# Residual mesh error after optimal local correction

A triangular mesh of Mach–Zehnder interferometers (MZIs) on $N$ silicon waveguides is programmed to a target unitary $U$. Its couplers miss their 50:50 setting. Each MZI is then retuned to come as close as it can to its own target block. If the realised matrix is $U'$, the normalised error is

$$\mathcal E=\sqrt{\frac{\langle\|U'-U\|^2\rangle}{N}},\qquad \|X\|^2=\mathrm{tr}(X^\dagger X).$$

The average runs over Haar-random targets and over coupler errors. The result to derive is

$$\boxed{\mathcal E\simeq\sqrt{\tfrac23}\,N\sigma^2}\qquad (N\gg1,\; N\sigma^2\ll1).$$

Coupler angles are $\pi/4+a$ and $\pi/4+b$ in radians. All $a,b$ are independent Gaussians with mean zero and rms $\sigma$. The waveguides are lossless, and the phase shifters are ideal with full range.

At each **Predict** prompt, stop and write down an answer before reading on.

## Common ground

### What one imperfect MZI can reach

A coupler of angle $x$ has the matrix

$$S(x)=\begin{pmatrix}\cos x& i\sin x\\ i\sin x&\cos x\end{pmatrix}.$$

With internal phase $\theta$ in the upper arm, the bar amplitude (upper input to upper output) is

$$\cos(\tfrac\pi4+a)\cos(\tfrac\pi4+b)\,e^{i\theta}-\sin(\tfrac\pi4+a)\sin(\tfrac\pi4+b).$$

**Predict:** which $\theta$ gives the least bar power, and which gives the most?

The two terms oppose each other at $\theta=0$ and add in magnitude at $\theta=\pi$. Squaring gives

$$t=\sin^2(a+b)+\left[\cos^2(a-b)-\sin^2(a+b)\right]\sin^2\frac\theta2 .$$

The bracket equals $\cos2a\cos2b$, which is positive for $|a|,|b|<\pi/4$. The bar power therefore covers the interval from $\sin^2(a+b)$ to $\cos^2(a-b)$. Writing $t=\sin^2\chi$ with $0\le\chi\le\pi/2$, the reachable mixing angles are

$$|a+b|\;\le\;\chi'\;\le\;\frac\pi2-|a-b| .$$

### Why phases can be repaired

Every $2\times2$ unitary can be written as $\mathrm{diag}(e^{i\alpha},e^{i\beta})\,R(\chi)\,\mathrm{diag}(e^{i\varphi},1)$, where

$$R(\chi)=\begin{pmatrix}\sin\chi&\cos\chi\\-\cos\chi&\sin\chi\end{pmatrix}.$$

The input phase $\varphi$ is set by the MZI's own external shifter. The output phases move downstream, because

$$R(\chi)\,\mathrm{diag}(e^{i\varphi},1)\,\mathrm{diag}(e^{i\alpha},e^{i\beta})=e^{i\beta}R(\chi)\,\mathrm{diag}(e^{i(\varphi+\alpha-\beta)},1).$$

The next MZI absorbs the difference, and the common phase travels on to a final column $D$ of output shifters. So each target block can be taken as $T=R(\chi)\,\mathrm{diag}(e^{i\varphi},1)$, and its phases can be reproduced.

**Predict:** if $\chi$ lies outside the reachable interval, what is the best setting?

For two blocks $W,W'$ with mixing angles $\chi,\chi'$, the triangle inequality gives $|\mathrm{tr}(W^\dagger W')|\le2\cos(\chi'-\chi)$, with equality when the phases match. Hence

$$\min\|W'-W\|^2=4-4\cos\delta,\qquad \delta=\chi'-\chi .$$

The best choice is the nearest end of the interval. A target inside the interval has $\delta=0$. This clipping is the optimal local correction.

### How to draw a Haar-random target

Number the waveguides from the top. Build an $n$-mode unitary from an $(n-1)$-mode one on waveguides $1,\dots,n-1$, followed by a chain of MZIs on the pairs $(n-1,n),(n-2,n-1),\dots,(1,2)$ and a column of output phases.

Light entering waveguide $n$ meets each chain MZI at its lower port. The bar fraction stays behind as the final power of that waveguide. The cross fraction climbs to the next MZI.

The Haar factorisation theorem says that the $n$-mode matrix is Haar-random if the $(n-1)$-mode matrix is Haar-random and the vector produced from waveguide $n$ is an independent, uniformly random unit vector. The output phases can make the vector's phases uniform. The phases $\varphi$ sit on upper ports and do not affect this vector, so they may be drawn independently and uniformly. Moving the intermediate output phases downstream shifts uniform phases by independent amounts and leaves them uniform.

What remains is the law of the bar powers. Each route finds it separately. Label an MZI by $k$, the number of outputs still to be fed after its bar output. In the chain of length $n-1$, $k$ runs from $n-1$ down to 1.

## Route 1: matrix overlap and simplex volumes

**Step 1. Turn the error into an overlap.** Since $U$ and $U'$ are unitary,

$$\|U'-U\|^2=2N-2\,\mathrm{Re}\,\mathrm{tr}(U^\dagger U').$$

Write $U=D\,T_M\cdots T_1$ and $U'=D\,T'_M\cdots T'_1$. The innermost factor of $U^\dagger U'$ is $T_M^\dagger T'_M$. On its two waveguides its diagonal entries are $\cos\delta_M$, and its off-diagonal entries are $\pm\sin\delta_M$ times $e^{\pm i\varphi_M}$.

**Predict:** what does averaging over $\varphi_M$ leave?

The off-diagonal entries vanish, leaving $I-(1-\cos\delta_M)P_M$, where $P_M$ projects onto the two waveguides. The identity part exposes $T_{M-1}^\dagger T'_{M-1}$, and the step repeats. Each MZI lowers the mean trace by $2\langle1-\cos\delta_m\rangle$, apart from terms that involve errors of two or more MZIs.

To order those terms at fixed $N$, note that clipping near the cross state has probability of order $\sigma^2$ and then gives $\delta$ of order $\sigma$. Thus $\langle|\delta|^j\rangle$ is of order $\sigma^{2+j}$. The terms with several MZIs contain at least $\delta_m^2\,\delta_n$ and are of order $\sigma^7$ or higher. At leading order, $\sigma^4$,

$$\langle\|U'-U\|^2\rangle=\sum_m 2\langle\delta_m^2\rangle .$$

**Step 2. Find the bar-power density.** The output powers of a uniformly random complex unit vector are uniform on the simplex $p_0+\dots+p_k=1$. Fixing $p_0=t$ leaves a simplex of dimension $k-1$ and side $1-t$, with volume proportional to $(1-t)^{k-1}$. After normalisation,

$$p_k(t)=k(1-t)^{k-1}.$$

The remaining powers, rescaled to sum to 1, are again uniform on a simplex and independent of $t$. The bar powers along the chain are therefore independent.

**Predict:** for large $k$, which end of the reachable interval matters?

The density is $k$ at $t=0$ and vanishes at $t=1$ when $k\ge2$. The lower end matters.

**Step 3. Average the clipping at fixed coupler errors.** Let $\epsilon=|a+b|$. Near the cross state $t\simeq\chi^2$, so $p_k\,dt\simeq2k\chi\,d\chi$. Then

$$2\langle\delta^2\rangle=\int_0^\epsilon2(\epsilon-\chi)^2\,2k\chi\,d\chi=4k\epsilon^4\left(\frac12-\frac23+\frac14\right)=\frac{k\epsilon^4}{3}.$$

At the upper end, the same calculation with $\epsilon=|a-b|$ gives $\epsilon^4/3$ for $k=1$. For $k\ge2$ it gives order $\epsilon^{2k+2}$, which is dropped.

**Step 4. Average over couplers.** Both $a+b$ and $a-b$ are Gaussian with variance $2\sigma^2$. A Gaussian's fourth moment is three times its squared variance, so $\langle\epsilon^4\rangle=12\sigma^4$. An MZI of label $k$ contributes $4k\sigma^4$, and one with $k=1$ contributes a further $4\sigma^4$ from the upper end.

**Step 5. Count.** Label $k$ occurs once in each chain with $n\ge k+1$, hence $N-k$ times.

**Predict:** what power of $N$ will the sum carry?

$$\langle\|U'-U\|^2\rangle=4\sigma^4\left[\sum_{k=1}^{N-1}k(N-k)+(N-1)\right]
=4\sigma^4\left[\frac{N(N^2-1)}6+N-1\right].$$

Dividing by $N$ gives

$$\mathcal E^2=\frac23\,\sigma^4(N-1)\left(N+1+\frac6N\right)\;\longrightarrow\;\frac23N^2\sigma^4\qquad(N\gg1).$$

The square root is the boxed result.

## Route 2: stray light and a growing mesh

This route tracks optical power, uses a cumulative probability in place of a density, and adds the mesh chain by chain.

**Step 1. Read the error as stray power.** Send in a random unit vector $x$ with $\langle xx^\dagger\rangle=I/N$. The mean power of the error field $(U'-U)x$ is $\langle\|U'-U\|^2\rangle/N=\mathcal E^2$.

To first order in the block errors, MZI $m$ emits the stray field

$$e_m=A_m(T'_m-T_m)B_mx,$$

where $B_m$ and $A_m$ are the target meshes before and after it. The unitary $A_m$ preserves power. Each input of the MZI carries mean power $1/N$, and

$$(T'_m-T_m)^\dagger(T'_m-T_m)=4\sin^2(\delta_m/2)\,P_m .$$

**Predict:** how much stray power does one MZI emit on average?

Two inputs give $(2/N)\langle\delta_m^2\rangle$ for small $\delta_m$.

**Step 2. Check interference.** Let MZI $n$ lie nearer the output than $m$. Then $A_m=A_nT_nZ$ for some unitary $Z$ that does not contain $\varphi_n$. The product $e_m^\dagger e_n$ depends on $\varphi_n$ through $T_n^\dagger(T'_n-T_n)$, whose phase average is $(\cos\delta_n-1)P_n$. The interference is thus of order $\delta_m\delta_n^2$, with mean of order $\sigma^7$. Fields that involve several block errors likewise add terms above order $\sigma^4$. At leading order, stray powers add.

**Step 3. Find the chance of a small bar share.** A uniformly random complex unit vector is a normalised vector of independent complex Gaussians. Their powers $x_0,\dots,x_k$ are independent exponentials of mean 1. The bar share is $x_0/(x_0+Y)$, with $Y=x_1+\dots+x_k$. It exceeds $q$ when $x_0>rY$, where $r=q/(1-q)$. Therefore

$$P(\text{share}>q)=\langle e^{-rY}\rangle=(1+r)^{-k}=(1-q)^k .$$

Hence $P(\text{share}<q)=1-(1-q)^k\simeq kq$ for $kq\ll1$. Later shares depend on the ratios among $x_1,\dots,x_k$, which are independent of $x_0$ and $Y$, so the shares are independent.

**Step 4. Average without a density.** Let $f(\epsilon)$ be the mean of $(\epsilon-\chi)^2$ over targets with $\chi<\epsilon$, counting zero for all others.

**Predict:** what is the second derivative of $f$?

Differentiating the square twice leaves 2 for every clipped target:

$$f''(\epsilon)=2P(\chi<\epsilon)\simeq2k\epsilon^2,\qquad f(0)=f'(0)=0 .$$

Two integrations give $f=k\epsilon^4/6$. The stray power from the lower end is $(2/N)f=k\epsilon^4/(3N)$.

At the upper end, $P(1-\text{share}<q)=q^k$. For $k=1$ this again gives $\epsilon^4/(3N)$, now with $\epsilon=|a-b|$. Larger $k$ gives higher orders.

**Step 5. Expand the coupler moment.** Odd moments vanish, so

$$\langle(a\pm b)^4\rangle=\langle a^4\rangle+6\langle a^2\rangle\langle b^2\rangle+\langle b^4\rangle=(3+6+3)\sigma^4=12\sigma^4 .$$

**Step 6. Grow the mesh.** Let $G_n$ be $N$ times the stray power from all chains up to size $n$. Adding chain $n$ gives

$$G_n-G_{n-1}=4\sigma^4\left(\sum_{k=1}^{n-1}k+1\right)=2\sigma^4(n^2-n+2),\qquad G_1=0.$$

**Predict:** what leading term must $G_N$ have?

A difference of $2\sigma^4n^2$ needs a leading term $\tfrac23\sigma^4N^3$. The full solution is

$$G_N=\frac23\sigma^4(N-1)(N^2+N+6).$$

Since $\mathcal E^2=G_N/N$, the large-$N$ form is again $\mathcal E\simeq\sqrt{2/3}\,N\sigma^2$.

## The 64-mode mesh

Take a model silicon mesh with $N=$ 64 and $\sigma=$ 0.03 rad. The expansion parameter is $N\sigma^2=$ 0.0576.

| Quantity, at leading order in $\sigma$ | Value |
|---|---:|
| $\mathcal E$ from the boxed result | 0.04703 |
| $\mathcal E$ with the finite-$N$ sum | 0.04706 |
| Mean stray power fraction $\mathcal E^2$ (boxed result) | 0.00221 |
| Number of MZIs | 2016 |
| Mean number of clipped MZIs | 78.7 |

The clipped count follows from the probability $k\epsilon^2$ at the lower end, with $\langle\epsilon^2\rangle=2\sigma^2$, plus $2\sigma^2$ at the upper end for each MZI with $k=1$:

$$\frac{\sigma^2N(N^2-1)}3+2\sigma^2(N-1).$$

**Try it.** What coupler error would bring $\mathcal E$ to 0.01 at the same $N$?

Inverting the boxed result gives $\sigma=\sqrt{\mathcal E/(N\sqrt{2/3})}=$ 0.0138 rad. Halving $\sigma$ divides $\mathcal E$ by four, because the error is quadratic in $\sigma$.

The rms coupler error $\sigma$ runs along the horizontal axis, and the boxed result for $\mathcal E$ is drawn at fixed mesh sizes $N=$ 16, 32 and 64. The curve for the largest mesh crosses the target $\mathcal E=$ 0.01 at $\sigma=$ 0.0138 rad. The smaller meshes reach the same error only at larger $\sigma$, so they tolerate poorer couplers.

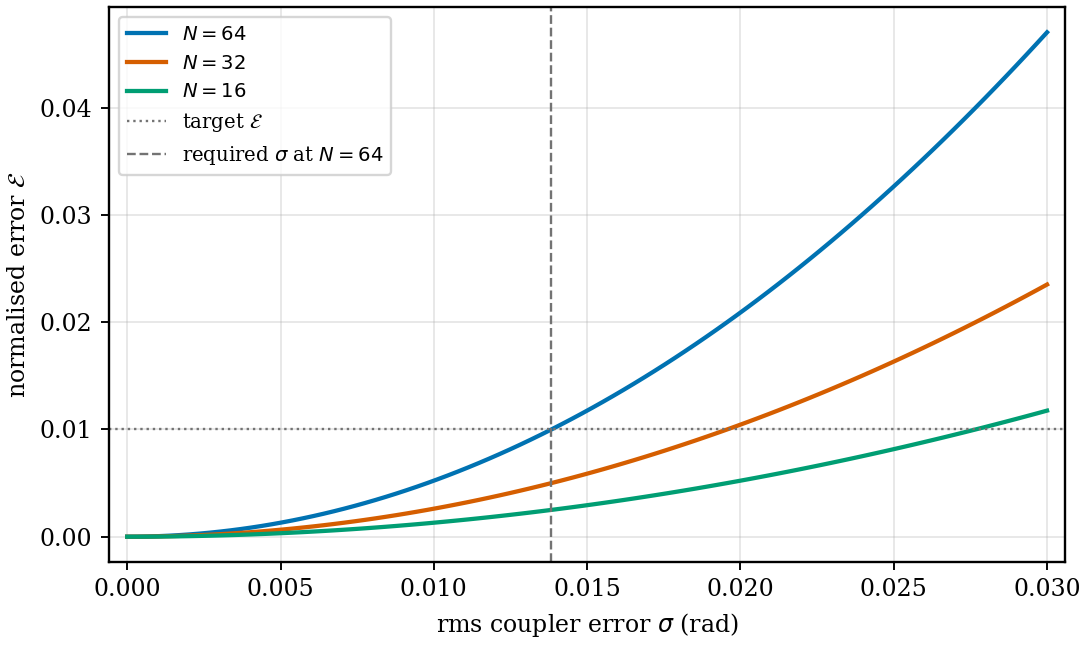

## What each route assumes

**Both routes** assume:

- lossless waveguides, ideal phase shifters of full range, and a final column of output phases;
- independent, zero-mean Gaussian coupler errors of equal rms $\sigma$;
- Haar-random targets, independent of the coupler errors;
- correction that optimises each MZI block separately, with downstream phases updated;
- leading order in $\sigma$ at fixed $N$, followed by large $N$. Replacing $1-(1-q)^k$ by $kq$ with $\langle q\rangle=2\sigma^2$ and $k$ up to $N-1$ requires $N\sigma^2\ll1$.

**Route 1** uses the unitarity of both complete matrices to convert distance into overlap. It takes the bar-power density from the uniform distribution on a simplex and sums over the labels $k$.

**Route 2** uses a first-order expansion of the field and an isotropic random input. It takes the cumulative share from complex Gaussian amplitudes and sums by a recursion in mesh size.

The routes share the uniform, independent phases $\varphi$. In Route 1 these remove the off-diagonal part of the overlap, and in Route 2 they remove the leading interference between stray fields.